# Work function of a stepped Cu(111) model surface

## Problem

A metal surface is miscut from (111), so that it consists of flat (111) terraces separated by straight, parallel, monatomic steps. All steps descend in the same direction, and all terraces have the same width. The model takes its geometry from stepped Cu(111). Its material parameters are assumed, so the results belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Terrace width, measured in the terrace plane | $w$ | 2 nm | given |
| Step height | $h$ | 0.21 nm | assumed |
| Spacing of atoms along a step | $a$ | 0.25 nm | assumed |
| Outward dipole moment per step atom | $\mu$ | 0.2 D | assumed |
| Work function of a wide, step-free terrace | $\Phi_\mathrm{t}$ | 4.9 eV | assumed |
| Permitted lowering in part (c) | $\delta$ | 10 meV | given |

1. **(a)** Derive the work function $\Phi$ of the stepped surface in terms of $\Phi_\mathrm{t}$, the step dipole per unit length $p$, and $w$ and $h$. Give the form for a small miscut angle $\theta$.
2. **(b)** Calculate the miscut angle, the lowering and the work function.
3. **(c)** Find the miscut and the terrace width at which the small-angle lowering equals $\delta$.

**Conventions.** The elementary charge $e$ is positive. A dipole points from negative to positive charge, and $p>0$ means that its positive end faces the vacuum. The dipole per unit length has the unit C m/m = C. It is the moment of the complete, neutral excess charge at a step, including the screening charge in the metal.

## Solution

### (a) From step dipoles to a work function

**Origin of the dipole.** In Smoluchowski's picture, the electron density smooths out the sharp profile of a step. Electrons leave the upper edge and fill the lower corner. The upper edge becomes positive and the lower corner negative, which gives a dipole with its positive end outward. The model takes this dipole along the terrace normal.

**Potential across a charged layer.** Let $z$ point outward along the normal of the mean surface, and let $\bar\rho(z)$ be the charge density averaged over planes parallel to that surface. The layer is neutral, and the averaged field vanishes deep in the metal. Gauss's law gives

$$E(z)=\frac{1}{\varepsilon_0}\int_{-\infty}^{z}\bar\rho(z')\,dz' .$$

The potential rises from the metal to the vacuum by $\Delta V=-\int E\,dz$. Integration by parts, with $E=0$ on both sides of the layer, yields

$$\Delta V=\frac{1}{\varepsilon_0}\int_{-\infty}^{\infty} z\,\bar\rho(z)\,dz .$$

The integral is the outward dipole moment per unit area of the mean surface.

**Geometry.** One terrace and one step occupy the length $L$ along the mean surface:

$$L=\sqrt{w^2+h^2},\qquad \tan\theta=\frac{h}{w},\qquad \cos\theta=\frac{w}{L},\qquad \sin\theta=\frac{h}{L}.$$

**The reference surface.** A flat terrace has its own dipole layer, with moment $\tau$ per unit area. Let this layer continue over the terraces and the step faces, everywhere normal to the local surface. Its outward moment per unit area of the mean surface is

$$\frac{\tau w\cos\theta+\tau h\sin\theta}{L}=\tau\,\frac{w^2+h^2}{L^2}=\tau .$$

The continued layer therefore gives the same potential rise as a flat terrace, and hence the work function $\Phi_\mathrm{t}$. The step dipole $p$ is the excess over this layer.

**The excess dipole.** Each step contributes the component $p\cos\theta$ along the mean normal, and there is one step per length $L$. The additional potential rise is

$$\Delta V_\mathrm{s}=\frac{p\cos\theta}{\varepsilon_0L}=\frac{p\cos^2\theta}{\varepsilon_0w}.$$

An electron has charge $-e$, so its energy in the vacuum falls by $e\,\Delta V_\mathrm{s}$. The Fermi level relative to the mean potential inside the metal is a bulk property and stays the same. Hence

$$\boxed{\Phi=\Phi_\mathrm{t}-\frac{e\,p\cos^2\theta}{\varepsilon_0w}}$$

For small $\theta$, $\cos^2\theta\to1$ to leading order, and $1/w=\tan\theta/h$ gives

$$\Phi\simeq\Phi_\mathrm{t}-\frac{e\,p}{\varepsilon_0w}
=\Phi_\mathrm{t}-\frac{e\,p\tan\theta}{\varepsilon_0h}.$$

The small-angle lowering exceeds the full one by the fraction $1/\cos^2\theta-1=\tan^2\theta=(h/w)^2$.

**Where the vacuum level applies.** Outside the charge, the potential obeys Laplace's equation. Its lateral variation has period $L$, and the slowest component decays as $e^{-2\pi z/L}$. The vacuum level in $\Phi$ is the uniform potential that remains at heights well above $L/2\pi$.

### (b) Numbers for the given terraces

**Miscut.** The angle is

$$\theta=\arctan\frac{h}{w},$$

which gives $\theta$ = arctan(0.21 nm / 2 nm) = 5.99°.

**Dipole per unit length.** With the debye D = 3.34 × 10⁻³⁰ C m,

$$p=\frac{\mu}{a},$$

so $p$ = (6.67 × 10⁻³¹ C m) / (2.50 × 10⁻¹⁰ m) = 2.67 × 10⁻²¹ C.

**Lowering.** First evaluate the small-angle potential rise $p/(\varepsilon_0w)$, with $\varepsilon_0$ = 8.85 × 10⁻¹² C/(V m):

- The denominator is $\varepsilon_0w$ = 1.77 × 10⁻²⁰ C/V.
- The potential rise is (2.67 × 10⁻²¹ C) / (1.77 × 10⁻²⁰ C/V) = 0.1507 V.
- Multiplication by $e$ gives a small-angle lowering of 0.1507 eV.
- The factor $\cos^2\theta$ = 0.9891 reduces this to 0.1490 eV.

The small-angle form is too large by 1.1 % of the full lowering.

The miscut angle $\theta$ is varied in the plot of the full and small-angle lowerings, with the step height fixed at $h$ = 0.21 nm and the step dipole at $p$ = 2.67 × 10⁻²¹ C, so that the terrace width follows as $w=h/\tan\theta$. The two curves merge at small angles and are still close at the marked angle of the given terraces, 5.99°. Towards larger miscuts the small-angle form rises increasingly above the full result.

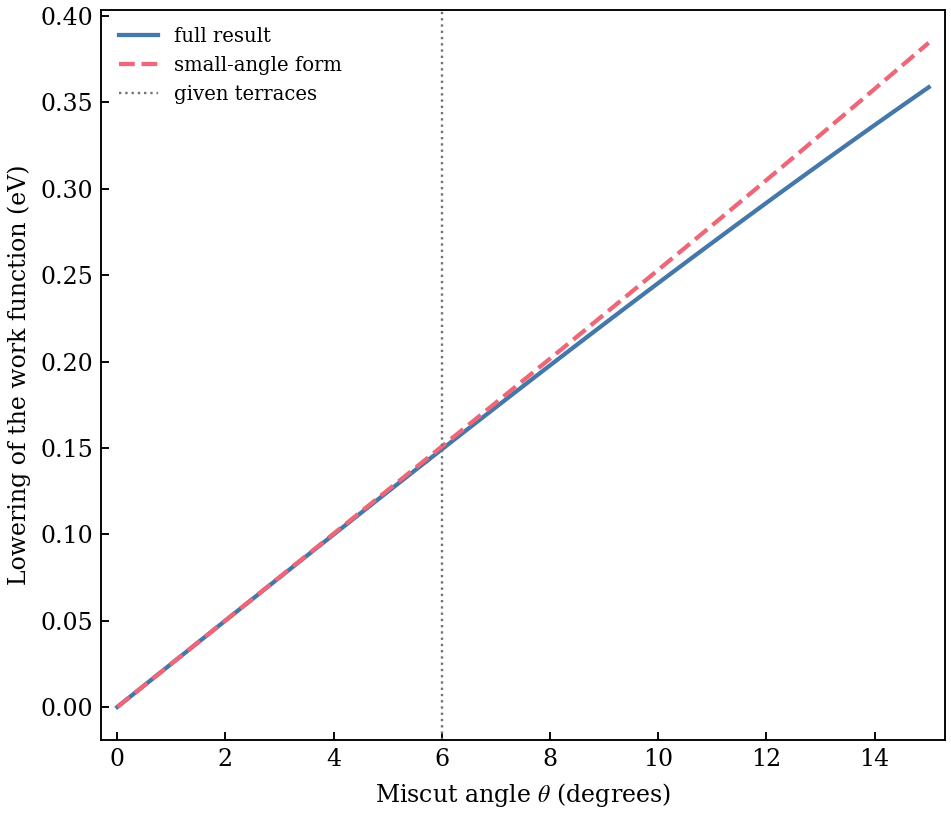

**Work function.** The stepped model surface has

$\Phi$ = 4.9 eV − 0.149 eV = **4.751 eV**.

The decay length of the slowest lateral variation is $L/2\pi$ = 0.320 nm.

### (c) Miscut for a permitted lowering

Set the small-angle lowering equal to $\delta$:

$$\tan\theta_\delta=\frac{\varepsilon_0h\,\delta}{e\,p},\qquad
w_\delta=\frac{h}{\tan\theta_\delta}=\frac{e\,p}{\varepsilon_0\delta}.$$

For $\delta$ = 10 meV, the potential $\delta/e$ is 0.0100 V. The results are

- $\tan\theta_\delta$ = 0.00697, or $\theta_\delta$ = **0.399°**;
- $w_\delta$ = (2.67 × 10⁻²¹ C) / (8.85 × 10⁻¹² C/(V m) × 0.0100 V) = **30.1 nm**.

The full lowering contains the additional factor $\cos^2\theta_\delta<1$, so at this miscut it lies below $\delta$.

## Check with a row of line dipoles

Replace the excess charge at each step by a line dipole with outward component $p_n=p\cos\theta$. At lateral distance $x$ and height $z$ from the line, this component produces the potential

$$V_1(x,z)=\frac{p_n}{2\pi\varepsilon_0}\,\frac{z}{x^2+z^2}.$$

Averaging the potential of the whole row over one period $L$ equals integrating $V_1$ over all $x$ and dividing by $L$:

$$\bar V(z)=\frac{1}{L}\int_{-\infty}^{\infty}V_1\,dx=
\begin{cases}+\dfrac{p_n}{2\varepsilon_0L}, & z>0\\-\dfrac{p_n}{2\varepsilon_0L}, & z<0.\end{cases}$$

The difference between the two sides is $p_n/(\varepsilon_0L)=p\cos^2\theta/(\varepsilon_0w)$. This reproduces both the magnitude and the sign of the potential rise in part (a): an outward-positive step dipole lowers the work function.